# A spot on levelling copper

Copper is being plated onto a gently rough surface. Follow one spot where a crest of a 20 µm wave sits in a trough of a 100 µm wave. The bath contains a leveller, an additive that slows growth wherever it is captured. In this linear model of shallow roughness, diffusion sets its supply, and the local growth speed $V$ obeys

$$\frac{V}{v}=1-S\,\frac{J-J_0}{J_0},\qquad S=0.5 .$$

Here $J$ is the leveller flux to the spot; $v$ and $J_0$ are the speed and flux for a flat surface. The mean surface rises at $v$, and $H$ is the thickness it has gained.

1. When the spot passes through the mean level, by what percentage does its leveller flux differ from $J_0$?
2. Find the stage at which the spot receives exactly $J_0$. Per micrometre of height, how many times more strongly does the short wave alter the flux than the long one?

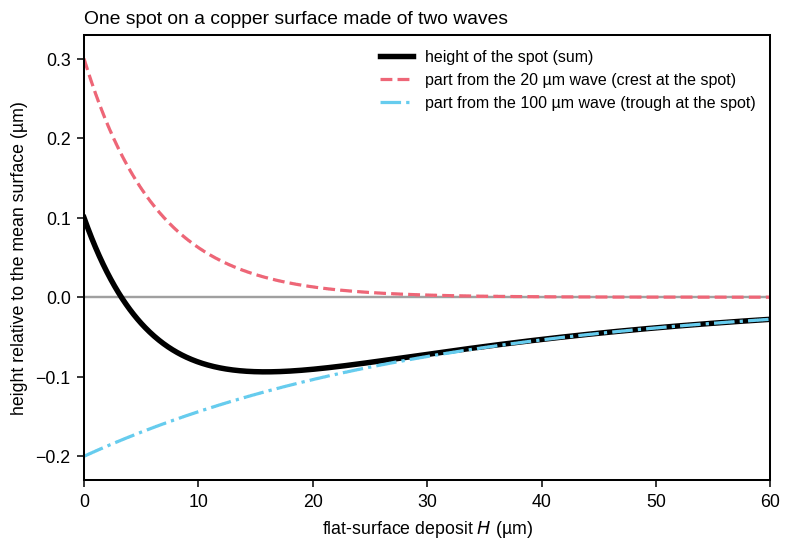

## Solution

**1.** Let $h$ be the spot's height above the mean surface. Its slope against $H$ is the relative speed difference:

$$\frac{dh}{dH}=\frac{V}{v}-1=-S\,\frac{J-J_0}{J_0}.$$

Where the black curve crosses the grey line, it falls by about 0.06 µm over 3 µm of deposit, a slope of −0.02. The flux excess is therefore $0.02/0.5=0.04$. The spot is level with the mean surface, yet captures about 4% more leveller.

**2.** Flux $J_0$ requires zero slope, so go to the bottom of the black curve. The spot now lies in a pit, but is supplied like flat copper: the two waves' flux changes cancel.

Read the coloured curves directly above and below this point. The short wave contributes about +0.025 µm, the long wave about −0.12 µm. For equal and opposite effects, the strengths per micrometre must be in the inverse ratio:

$$\frac{0.12}{0.025}\approx 5.$$

A low, narrow crest can thus offset a much deeper, broad trough. Height alone does not fix the leveller supply; the width of the roughness matters too.